Transit frequency of an HBT from its stored charge

For quasi-static charge storage, the transit frequency fT of a bipolar transistor obeys

1/(2π fT) = τF + (kT/(q IC)) (Cje + Cjc) + (RE + RC) Cjc.

Here τF is the forward transit time, Cje and Cjc are the base–emitter and base–collector junction capacitances, RE and RC are the emitter and collector series resistances, and IC is the collector current. Plotted against 1/IC, the total delay τ = 1/(2π fT) is a straight line if τF, the capacitances, the resistances and the temperature T stay fixed. Its slope gives the junction charging term. Its intercept at 1/IC = 0 is τF + (RE + RC) Cjc, so the resistive part must be subtracted before τF is known.

Conventions and premises

Currents ib and ic flow into the base and collector terminals. The current gain is h21 = ic/ib, taken with the external collector shorted to the external emitter for small signals. The dc base current is set to zero, and fT is defined as the limit of f |h21| as f → 0. The transport current follows IC = IS exp(q VBE/kT), where VBE is the internal junction voltage and IS is constant. Its transconductance is therefore gm = q IC/(kT).

The general statement from charge

Apart from a constant, the charge supplied through the base terminal is

Q = τF IC + Cje VBE + Cjc VBC.

Hold the external collector–emitter voltage VCE fixed. The series resistances reduce the internal collector–emitter voltage to VCE − IC (RE + RC), so

VBC = VBE − VCE + IC (RE + RC).

With dVBE/dIC = kT/(q IC), differentiation gives

dQ/dIC = τF + (kT/(q IC)) (Cje + Cjc) + (RE + RC) Cjc = τ.

For a slow signal, ib = dQ/dt = τ dic/dt to first order in frequency. Hence |h21| → 1/(2π f τ), which is the stated result.

The smallest network

Three internal nodes are enough: base B, collector C′ and emitter E′. Between B and E′ sits Cπ = gm τF + Cje, and between B and C′ sits Cjc. A source gm v drives current from C′ to E′, where v is the voltage from B to E′. RC and RE connect C′ and E′ to signal ground. A base resistance between the base terminal and B does not enter the equations below, which fix the ratio ic/ib, so it is omitted.

Let u be the voltage from B to C′ and s = jω, with ω = 2πf. Then

ib = s Cπ v + s Cjc u
ic = gm v − s Cjc u
u = v + RE (ib + ic) + RC ic.

Since ib + ic = (gm + s Cπ) v, the last line becomes

(1 + s RC Cjc) u = [1 + gm (RE + RC) + s RE Cπ] v.

Eliminating u and v gives the closed form

h21 = (1 − b s − d s²) / [s τ (1 + a s)],

with

τ = (Cπ + Cjc)/gm + (RE + RC) Cjc
a = (RE + RC) Cπ Cjc/(gm τ)
b = (1/gm + RE) Cjc
d = RE Cπ Cjc/gm.

Inserting Cπ = gm τF + Cje turns this τ into the τ of the charge derivation. The network thus reproduces the general statement exactly in the limit s → 0, while a, b and d describe its departure from a single-pole gain at finite frequency.

Numbers for a model SiGe HBT

Take an emitter width of 0.1 µm, a current density of 10 mA/µm² and a temperature of 300 K. The remaining parameters are assumed: emitter length 5 µm, τF = 0.3 ps, Cje = 8 fF, Cjc = 6 fF, RE = 4 Ω and RC = 10 Ω. All results below belong to this model.

The collector current is 5 mA and 1/gm is 5.17 Ω. The delay has three parts:

Transit time τF: 0.3 ps
Junction charging (Cje + Cjc)/gm: 0.0724 ps
Resistive charging (RE + RC) Cjc: 0.0840 ps
Total τ: 0.456 ps

The transit frequency is therefore 349 GHz.

At a measurement frequency of 40 GHz, the closed form gives |h21| = 8.72. The product f |h21| divided by fT is 1.0005, which compares the finite-frequency network with its low-frequency limit.

The frequency at which |h21| = 1 is a different quantity. Put Y = (ωτ)². Setting |h21|² = 1 gives

α Y² + β Y − 1 = 0,

where α = (a/τ)² − (d/τ²)² and β = 1 − (b/τ)² − 2(d/τ²). Because aτ/d = (RE + RC)/RE exceeds 1, α is positive. The product of the roots is −1/α, so there is one positive root:

Y = [−β + √(β² + 4α)]/(2α).

It puts the unity-gain crossing at 362 GHz, above fT by 3.94 %. The charge-control formula gives the extrapolated fT, not this crossing.

Extrapolating the delay

Keep the same parameters and change the current density:

J (mA/µm²) | IC (mA) | τ (ps) | fT (GHz)
2.5 | 1.25 | 0.674 | 236
5 | 2.50 | 0.529 | 301
10 | 5 | 0.456 | 349

Use the first and last rows, with subscripts 1 and 3, to construct the line:

slope m = (τ1 − τ3)/(1/IC1 − 1/IC3)
intercept τ0 = τ3 − m/IC3.

The slope is 0.362 fC. Dividing it by kT/q returns Cje + Cjc = 14 fF. The middle row lies on the same line.

The intercept is 0.384 ps. Reading it as τF would overstate the transit time by 28 %. Subtracting (RE + RC) Cjc leaves 0.300 ps, the value of τF put into the model. The slope and intercept of the delay line fix the sums Cje + Cjc and τF + (RE + RC) Cjc, but not the two parts of the latter separately.

The inverse collector current 1/IC is varied in the plot of the delay, with T = 300 K, τF = 0.3 ps, Cje = 8 fF, Cjc = 6 fF, RE = 4 Ω and RC = 10 Ω held fixed. The total τ passes through the three table rows and reaches τ0 = 0.384 ps at 1/IC = 0. Without the resistive part (RE + RC) Cjc the line keeps its slope and ends at τF instead.

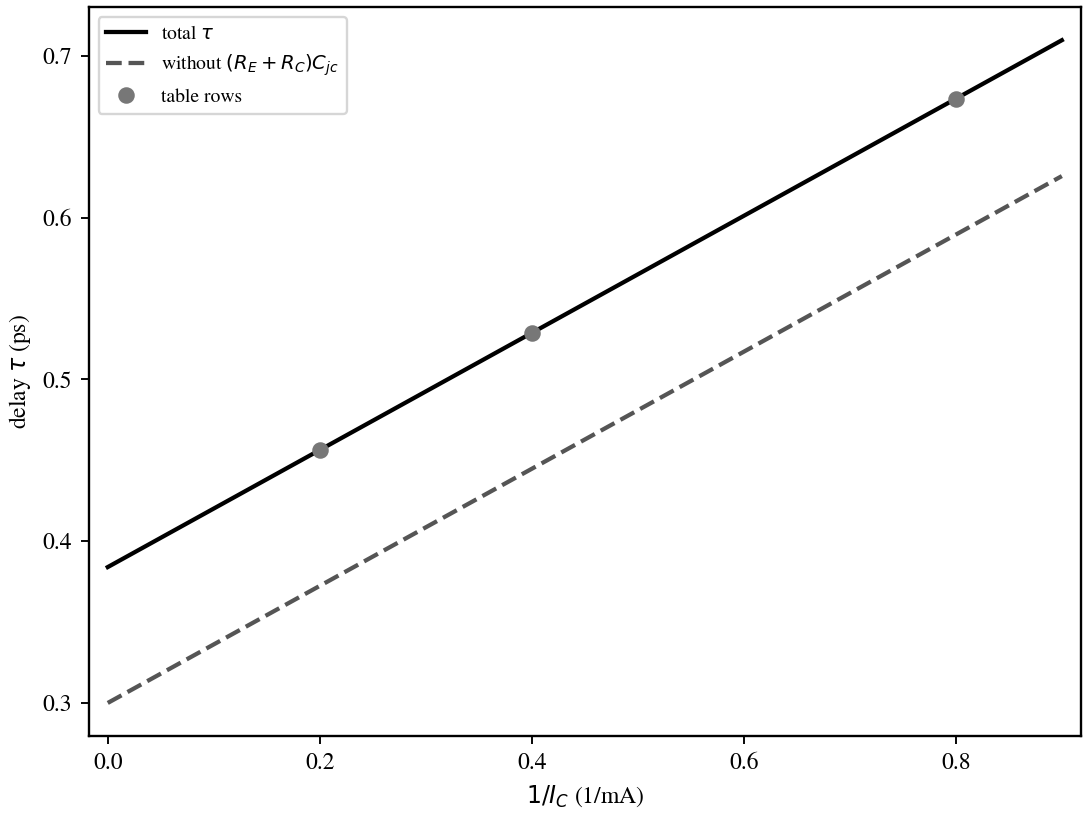

The intercept also sets the high-current limit of this fixed-parameter model. As IC increases, fT approaches 1/(2π τ0) = 414 GHz from below.

Two exercises

1. Halve RC at 10 mA/µm² and leave every other parameter unchanged. What happens to the line and to fT?

Answer: The slope contains no resistance and stays the same. The intercept falls by RC Cjc/2, which is 0.0300 ps. The new transit frequency is 373 GHz.

2. Multiply the emitter length by n at fixed current density. Assume that both capacitances scale as n and both resistances as 1/n, with τF unchanged. What happens to fT?

Answer: IC scales as n, so (Cje + Cjc)/IC is unchanged. The product (RE + RC) Cjc is unchanged as well. All three delay terms, and hence fT, keep their values.